# Reading free-carrier absorption from the pulling limit of a gallium oxide crystal

A crystal pulled from its melt must carry away the latent heat released at its growth front, by conduction and by radiation. Free electrons absorb the radiation and so lower the highest possible pulling rate. We derive this limit and then run it backwards, from pulling rates to the properties of the crystal. At each **Predict**, settle on an answer before reading on.

## The model and the data

An isotropic model crystal stands for silicon-doped β-Ga₂O₃. Its assumed parameters are the melting temperature $T_m$ = 2100 K, density $\rho$ = 6000 kg/m³, latent heat per mass $H$ = 500 kJ/kg, refractive index $n$ = 1.9 and electron effective mass $m$ = 0.3 $m_e$. Everything inferred below belongs to this model. The premises are:

1. Growth is steady, and heat flows along $z$, which points from the planar front into the crystal. The melt level is fixed, so the pulling rate $v$ equals the growth rate.
2. The crystal is in local thermal equilibrium, does not scatter light and is optically thick: the absorption length is short compared with its size and with the distance over which $T$ changes.
3. The gradient $G=-dT/dz$ is taken a few absorption lengths from the front. The heat flux is constant across the intervening layer, and coefficients are evaluated at $T_m$.
4. Free electrons, of uniform density $N$ at $T_m$, are the sole absorbers. They follow the Drude model with relaxation time $\tau$, and $n$ is constant over the thermal spectrum.
5. The assumed parameters, $\tau$ and the non-radiative conductivity $k$ are independent of $N$.

The following limiting rates are made for the exercise. The crystal of interest has $N_0$ = 1.0 × 10¹⁹ cm⁻³, and three more lightly doped crystals accompany it.

| $N$ (cm⁻³) | $x=N_0/N$ | $v_{\max}$ (µm/s) |
|---|---|---|
| 1.0 × 10¹⁸ | 10 | 3.05 |
| 2.0 × 10¹⁸ | 5 | 2.22 |
| 5.0 × 10¹⁸ | 2 | 1.65 |
| 1.0 × 10¹⁹ | 1 | 1.52 |

Each rate has an independent standard error $\delta$ = 0.03 µm/s. All runs share $G$ = 20 K/cm, with one common calibration error $\delta G$ = 1 K/cm that is independent of the rate errors. The smallest dimension of each crystal is $L$ = 2 cm. Your task is to find $k$, the absorption cross section per electron, and $\tau$.

## Step 1: the heat balance

**Predict.** Does heat arriving from the melt raise or lower the pulling rate?

Freezing releases $\rho Hv$ per unit area and time, and the melt adds a flux $q_m\ge 0$. The crystal removes both:

$$\rho Hv+q_m=kG+q_r ,$$

where $q_r$ is the radiative flux. At fixed $G$, heat from the melt lowers $v$, and the limit $v_{\max}$ belongs to $q_m=0$.

## Step 2: radiation as conduction

**Predict.** Should the absorption coefficient $a_\omega$ be averaged over the spectrum, or its reciprocal?

Along a ray with direction cosine $\xi$ to the $z$ axis, the spectral intensity obeys $\xi\,dI/dz=a_\omega(I_b-I)$, where

$$I_b=\frac{n^2\hbar\omega^3}{4\pi^3c^2\,(e^y-1)},\qquad y=\frac{\hbar\omega}{k_BT}.$$

To first order in the gradient, $I=I_b-(\xi/a_\omega)\,dI_b/dz$. The isotropic part carries no net flux, so

$$q_r=2\pi\int_0^\infty\! d\omega\int_{-1}^{1}\xi I\,d\xi=\frac{4\pi G}{3}\int_0^\infty\frac{1}{a_\omega}\frac{\partial I_b}{\partial T}\,d\omega .$$

The reciprocal is averaged. With the Stefan–Boltzmann constant $\sigma$, we have $\int(\partial I_b/\partial T)\,d\omega=4n^2\sigma T^3/\pi$. Define the Rosseland coefficient $a$ by

$$\frac1a=\int_0^\infty\frac{w(y)}{a_\omega}\,dy,\qquad w(y)=\frac{15}{4\pi^4}\frac{y^4e^y}{(e^y-1)^2},$$

where $w$ has unit area. The heat balance becomes

$$v_{\max}=\frac{G}{\rho H}\left[k+\frac{16n^2\sigma T_m^3}{3a}\right].\tag{1}$$

## Step 3: the electrons

**Predict.** Which function of $N$ makes the data fall on a straight line?

Dividing the real part of the Drude conductivity by $n\varepsilon_0c$ gives

$$a_\omega=\frac{NK\tau}{1+\omega^2\tau^2},\qquad K=\frac{e^2}{\varepsilon_0mcn}.$$

Since $1/a_\omega$ is linear in $\omega^2$, we need just the mean of $y^2$. From $\int_0^\infty y^pe^y(e^y-1)^{-2}dy=p!\,\zeta(p)$ it is $6!\,\zeta(6)/[4!\,\zeta(4)]=20\pi^2/7$. Hence

$$a=sN,\qquad s=\frac{K\tau}{1+\Omega^2\tau^2},\qquad \Omega=\pi\sqrt{\frac{20}{7}}\,\frac{k_BT_m}{\hbar}.\tag{2}$$

The cross section $s$ is independent of $N$, so the radiative term falls as $1/N$. With $x=N_0/N$,

$$v_{\max}=A+Bx,\qquad A=\frac{Gk}{\rho H},\qquad B=\frac{16n^2\sigma T_m^3G}{3\rho HsN_0}.\tag{3}$$

## Step 4: the inversion

**Predict.** Could the crystal at $N_0$ alone determine both $k$ and $s$?

It could not, because it fixes just the sum $A+B$. The doping series separates the terms. With bars for means over the four runs and $S=\sum(x_i-\bar x)^2$, least squares gives

$$B=\frac1S\sum(x_i-\bar x)v_i,\qquad A=\bar v-B\bar x .$$

Here $\bar x$ = 4.5 and $S$ = 49, so $A$ = 1.335 µm/s and $B$ = 0.1722 µm/s. The squared residuals, summed and divided by $\delta^2$, give $\chi^2$ = 1.8 for two degrees of freedom.

Solving (3) yields $k$ = 2.00 W/(m K) and $s$ = 3.91 × 10⁻¹⁷ cm².

Now check premise 2 with the Rosseland coefficient of the most transparent crystal. Its absorption length is $1/a$ = 0.26 mm, which gives $aL$ = 78 and $G/(aT_m)$ = 2.4 × 10⁻⁴. The first is large and the second small, as required.

## Step 5: how the errors carry through

**Predict.** Which suffers from the calibration of $G$: $k$, $s$, or the density $N_c$ at which radiation and conduction carry equal heat?

We propagate errors to first order and hold the assumed parameters fixed. The slope is a linear combination of independent rates. The mean $\bar v$ has variance $\delta^2/4$ and is uncorrelated with $B$, because $\sum(x_i-\bar x)=0$. Therefore

$$(\delta B)^2=\frac{\delta^2}{S},\qquad(\delta A)^2=\delta^2\left(\frac14+\frac{\bar x^2}{S}\right),\qquad \operatorname{cov}(A,B)=-\frac{\bar x\,\delta^2}{S}.$$

The relative errors are 1.8% for $A$ and 2.5% for $B$. Since $k\propto A/G$ and $s\propto G/B$,

$$\left(\frac{\delta k}{k}\right)^2=\left(\frac{\delta A}{A}\right)^2+\left(\frac{\delta G}{G}\right)^2,\qquad\left(\frac{\delta s}{s}\right)^2=\left(\frac{\delta B}{B}\right)^2+\left(\frac{\delta G}{G}\right)^2 .$$

This gives 5.3% for $k$ and 5.6% for $s$. The calibration, at 5.0%, is the larger contribution to both, and repeating the runs does not reduce it.

The two heat fluxes are equal when $Bx=A$, so $N_c=N_0B/A$ = 1.29 × 10¹⁸ cm⁻³. The gradient cancels, as do all the assumed parameters. The error follows from

$$\left(\frac{\delta N_c}{N_c}\right)^2=\left(\frac{\delta A}{A}\right)^2+\left(\frac{\delta B}{B}\right)^2-\frac{2\operatorname{cov}(A,B)}{AB}$$

and is 4.1%. The negative covariance enlarges it: a slope that is too high goes with an intercept that is too low, and both raise $B/A$.

## Step 6: the relaxation time

**Predict.** Does one value of $s$ fix one value of $\tau$?

Put $u=\Omega\tau$ and $r=2\Omega s/K$. Equation (2) becomes $r=2u/(1+u^2)$, which for $0<r<1$ has two roots:

$$u_\pm=\frac{1\pm\sqrt{1-r^2}}{r},\qquad u_+u_-=1 .$$

With $\Omega$ = 1.46 × 10¹⁵ s⁻¹ and $r$ = 0.614, the times are $\tau_+$ = 2.00 fs and $\tau_-$ = 0.235 fs. Both give the same $v_{\max}$ at every $N$, so further pulling runs cannot choose between them. A measurement of the mobility $e\tau/m$ at $T_m$ could, since the roots predict 11.7 and 1.38 cm²/(V s).

For the error, differentiate:

$$\frac{d\ln s}{d\ln\tau}=\frac{1-u^2}{1+u^2}=\mp\sqrt{1-r^2}\quad\text{at }u_\pm,\qquad\text{so}\qquad\frac{\delta\tau}{\tau}=\frac{\delta s/s}{\sqrt{1-r^2}} .$$

Either root is uncertain by 7.1%. The amplification grows as $r$ approaches 1, where $s$ has its maximum as a function of $\tau$.

## Step 7: the crystal of interest

**Predict.** Will doubling the electron density from $N_0$ halve the pulling limit?

At $x=1$ the fitted limit is $A+B=\bar v+B(1-\bar x)$, with variance $\delta^2[1/4+(1-\bar x)^2/S]$. This gives $v_{\max}$ = 1.51 ± 0.02 µm/s, of which radiation accounts for the share $B/(A+B)$ = 11.4%. Doubling $N$ halves that part alone and lowers the limit by 5.7%. As $N$ rises further, the model's limit at this gradient approaches the conduction value $A$ = 1.33 µm/s from above.

Over what range of doping does radiation matter to the pulling limit? The plot shows the four runs, the fitted limit and its radiative part against $N$ at $G$ = 20 K/cm. The radiative part equals the conduction value $A$ at $N_c$ = 1.29 × 10¹⁸ cm⁻³ and dominates at lower densities, while at $N_0$ the limit has already flattened to within 0.17 µm/s of $A$.

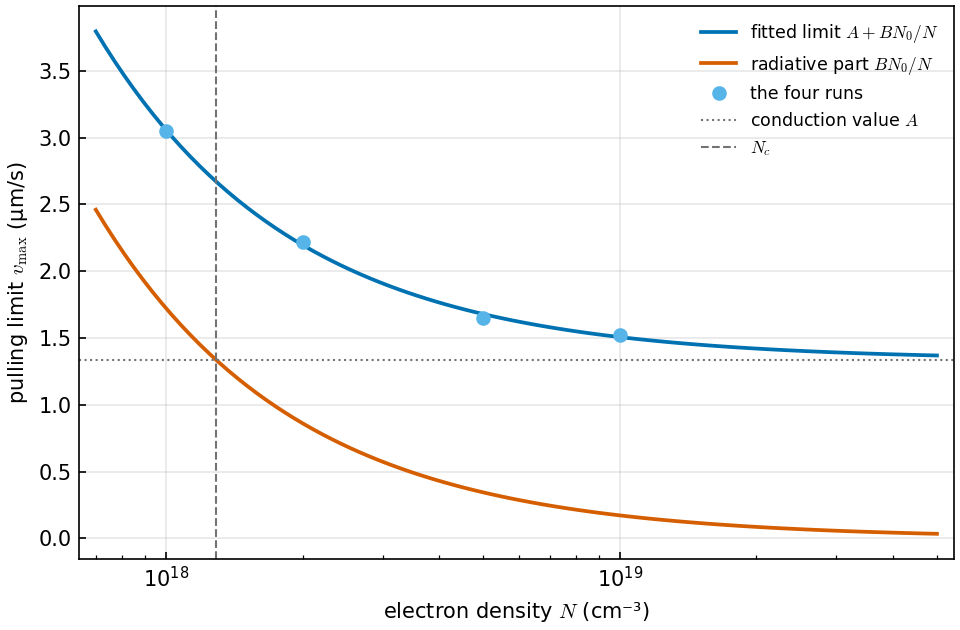

